# Giant atoms: decay and decoherence-free coupling inferred from transmission dips

## Model

A yttrium iron garnet (YIG) sphere is modelled as one linear magnon mode with bare frequency $\omega_0$, set by a bias field, and intrinsic energy damping rate $\kappa$. A meandering microstrip, taken as lossless, dispersionless and matched at both ends, couples to it at $N$ points. The couplings are identical, frequency independent and equal for both directions; one point alone gives the energy decay rate $\gamma$. Neighbouring points are separated by a delay $\tau$, or a phase step $\varphi=\omega_0\tau$.

Fields vary as $e^{-i\omega t}$. The rotating-wave and Markov approximations are premises: rates and detunings are small against $\omega_0$ and the inverse total delay, and propagation phases are evaluated at $\omega_0$.

## Statements

**1. One sphere.** The radiative decay rate is

$$\Gamma=\gamma\,\frac{\sin^2(N\varphi/2)}{\sin^2(\varphi/2)} .$$

For $N=2$, $\Gamma=4\gamma\cos^2(\varphi/2)$ and the frequency shift is $\Delta=\gamma\sin\varphi$.

**2. Braided pair.** Two identical two-point spheres without direct coupling, met in the order A, B, A, B with phase step $\theta$, have individual decay rate, collective decay rate and exchange coupling

$$\Gamma=2\gamma(1+\cos2\theta),\quad \Gamma_c=\gamma(3\cos\theta+\cos3\theta),\quad g=\frac\gamma2(3\sin\theta+\sin3\theta).$$

At $\theta=\pi/2$ modulo $2\pi$, radiative decay vanishes while $g=\gamma$.

**3. Inversion.** For one sphere with $N=2$ and $\Gamma>0$, the dip in transmitted power is centred at $\omega_0+\Delta$. Its full width at half depth $W$ and minimum amplitude transmission $T$ give

$$\kappa=WT,\quad \Gamma=W(1-T),\quad \gamma=\frac\Gamma4+\frac{\Delta^2}{\Gamma},\quad \psi=2\arctan u,$$

where $u=2\Delta/\Gamma$ and $\varphi=\psi+2\pi n$ with integer $n$.

## Proof

With line amplitudes normalised to photon flux, each point of sphere $j$ emits $-i\sqrt{\gamma/2}\,b_j$ in each direction, $b_j$ being the mode amplitude. The mode is driven by $-i\sqrt{\gamma/2}$ times the sum of the waves at its points, each averaged over the two sides of the point. Numbering the points along the line by $p,q$ gives

$$\dot b_j=-\Big(i\omega_0+\frac\kappa2\Big)b_j-i\sum_kM_{jk}b_k,\qquad M_{jk}=-\frac{i\gamma}{2}\sum_{p\in j}\sum_{q\in k}e^{i\varphi|p-q|}.$$

The rates are defined by $M_{jj}=\Delta-i\Gamma/2$ and $M_{AB}=g-i\Gamma_c/2$. For one sphere $\Gamma=\gamma|F|^2$ with $F=\sum_{p=0}^{N-1}e^{ip\varphi}$. This geometric sum, and $M_{jj}=-i\gamma(1+e^{i\varphi})$ for $N=2$, prove statement 1.

For the pair, A occupies points 0 and 2, and B points 1 and 3, so

$$M_{AA}=M_{BB}=-i\gamma(1+e^{2i\theta}),\qquad M_{AB}=-\frac{i\gamma}{2}(3e^{i\theta}+e^{3i\theta}).$$

Real and imaginary parts give statement 2. At $\theta=\pi/2$, $M_{AA}=0$ and $M_{AB}=\gamma$: an excitation placed in A appears in B with the fraction $e^{-\kappa t}\sin^2\gamma t$, damped by $\kappa$ alone.

An incident wave $a$ adds the drive $-i\sqrt{\gamma/2}\,Fa$ to a single sphere and leaves as $a-i\sqrt{\gamma/2}\,F^*b$, apart from a propagation phase. With $x=\omega-\omega_0-\Delta$, the steady-state transmission is

$$S_{21}=\frac{\kappa/2-ix}{W/2-ix},\qquad W=\kappa+\Gamma .$$

Thus $1-|S_{21}|^2$ is a Lorentzian of full width $W$, and $T=\kappa/W$. Statement 1 gives $u=\tan(\varphi/2)$ and $\Delta^2/\Gamma=\gamma\sin^2(\varphi/2)$, which proves statement 3.

## Data

These readings for one twice-coupled sphere at two bias settings are made for the exercise. Their standard errors are independent, the bare frequencies $\omega_1,\omega_2$ are taken as known without error, and the layout bounds $\tau$ below 2 ns. The unknowns are $\gamma$, $\kappa$ and $\tau$.

| Quantity | Setting 1 | Setting 2 | Standard error |
|---|---|---|---|
| $\omega_0/2\pi$ (GHz) | 3.80 | 4.10 | none |
| $W/2\pi$ (MHz) | 7.24 | 2.90 | 0.05 |
| $T$ | 0.123 | 0.312 | 0.005 |
| $\Delta/2\pi$ (MHz) | 1.79 | 1.82 | 0.05 |

## Solution and errors

Errors are propagated to first order. Differentiating statement 3 gives

$$\sigma_\kappa^2=T^2\sigma_W^2+W^2\sigma_T^2,\qquad \sigma_\Gamma^2=(1-T)^2\sigma_W^2+W^2\sigma_T^2,$$

$$d\gamma=\frac{1-u^2}{4}\,d\Gamma+u\,d\Delta,\qquad d\psi=\frac{d\Delta-\tfrac12u\,d\Gamma}{\gamma}.$$

Since $\Gamma$ and $\Delta$ have independent errors,

$$\sigma_\gamma^2=\frac{(1-u^2)^2}{16}\sigma_\Gamma^2+u^2\sigma_\Delta^2,\qquad \sigma_\psi^2=\frac{\sigma_\Delta^2+u^2\sigma_\Gamma^2/4}{\gamma^2}.$$

The two settings yield:

- Setting 1: $\kappa/2\pi$ = 0.891 ± 0.037 MHz, $\gamma/2\pi$ = 2.09 ± 0.03 MHz, $\psi_1$ = 1.027 ± 0.025 rad.
- Setting 2: $\kappa/2\pi$ = 0.905 ± 0.021 MHz, $\gamma/2\pi$ = 2.16 ± 0.09 MHz, $\psi_2$ = 2.139 ± 0.028 rad.

Setting 2 lies nearer the dark point $\psi=\pi$, where $u$ diverges, and fixes $\gamma$ less precisely.

The bound on $\tau$ keeps $(\omega_2-\omega_1)\tau$ below $2\pi$. As $\psi_2>\psi_1$, both settings share one $n$. Eliminating $\tau$ from $\omega_s\tau=\psi_s+2\pi n$, $s=1,2$, gives

$$n=\frac{\omega_1\psi_2-\omega_2\psi_1}{2\pi(\omega_2-\omega_1)},\qquad \sigma_n=\frac{\sqrt{\omega_1^2\sigma_{\psi_2}^2+\omega_2^2\sigma_{\psi_1}^2}}{2\pi(\omega_2-\omega_1)} .$$

The value 2.08 ± 0.08 selects $n=2$. Each setting then gives $\tau=(\psi_s+4\pi)/\omega_s$ with error $\sigma_{\psi_s}/\omega_s$. Averaging each parameter with weights $\sigma_s^{-2}$, for which the mean has error $(\sum_s\sigma_s^{-2})^{-1/2}$, yields

- $\gamma/2\pi$ = 2.10 ± 0.03 MHz,
- $\kappa/2\pi$ = 0.90 ± 0.02 MHz,
- $\tau$ = 0.5700 ± 0.0008 ns.

These values reproduce all six readings within their standard errors. The larger $W\tau$ is 0.026, consistent with the Markov premise.

## Prediction for the braided pair

Braid two such spheres, each keeping the delay $\tau$ between its own points, so that $\theta=\omega_0\tau/2$. The first decoherence-free point above setting 2 has $\omega_0\tau=5\pi$, that is $\omega_0/2\pi$ = 4.386 ± 0.006 GHz.

Tuning to this estimate leaves a phase error $\epsilon=\omega_0\tau-5\pi$ with standard deviation $\sigma_\epsilon=5\pi\sigma_\tau/\tau$ = 0.021 rad. Expanding statement 2 to leading order in $\epsilon$ gives

$$\Gamma\simeq\gamma\epsilon^2,\qquad \Gamma_c\simeq-\tfrac12\gamma\epsilon^3,\qquad g-\gamma\simeq\tfrac38\gamma\epsilon^2 .$$

The delay error therefore drops out at first order. The model predicts $g/2\pi$ = 2.10 ± 0.03 MHz, with a mean residual radiative rate $\gamma\sigma_\epsilon^2/2\pi$ = 0.91 kHz, less than a hundredth of $\kappa/2\pi$.

The bare frequency $\omega_0$ is varied in the figure, which shows $\Gamma$, $\Gamma_c$ and $g$ of statement 2 at fixed $\gamma/2\pi$ = 2.10 MHz and $\tau$ = 0.5700 ns. Since $2\theta=\omega_0\tau$, the curve for $\Gamma$ also holds for one sphere, and the two points are the values $W(1-T)$ from the readings. At 4.386 GHz both radiative rates vanish with zero slope, while $g$ has a local minimum equal to $\gamma$, above the intrinsic damping $\kappa$.

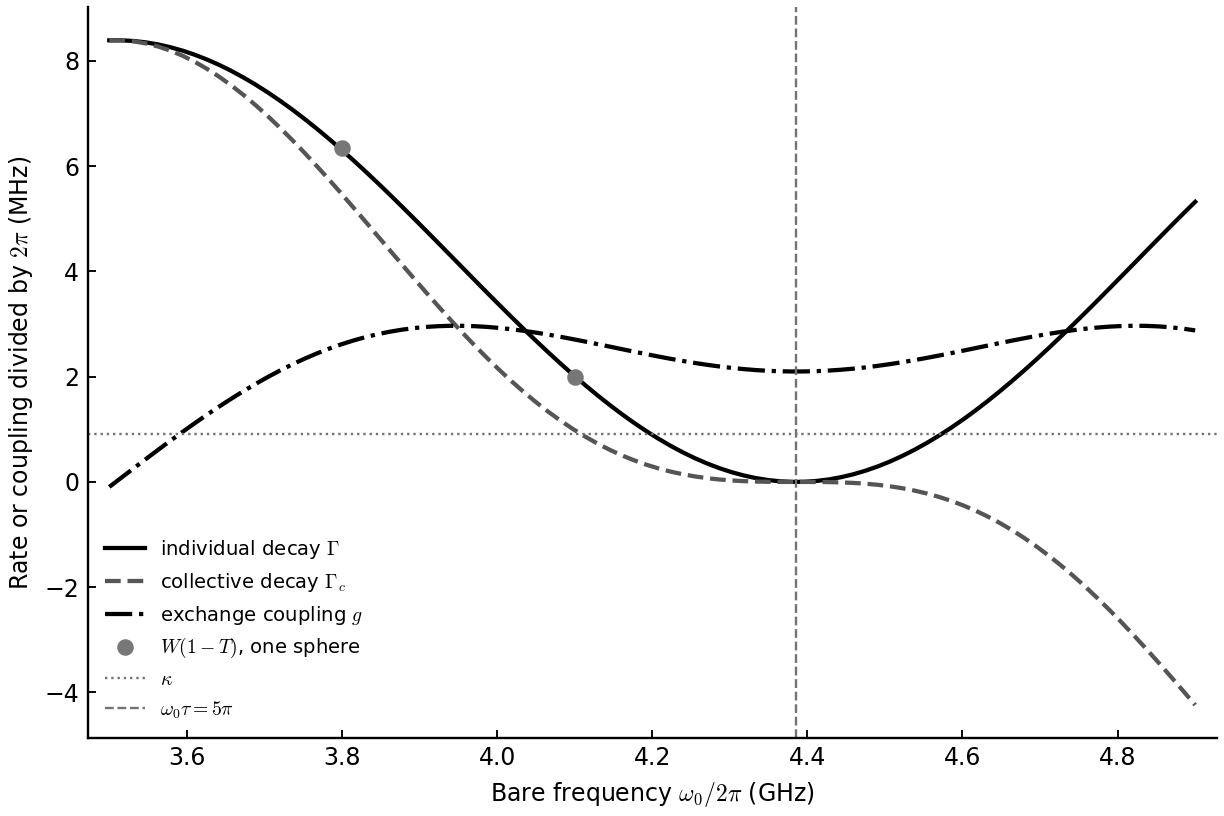

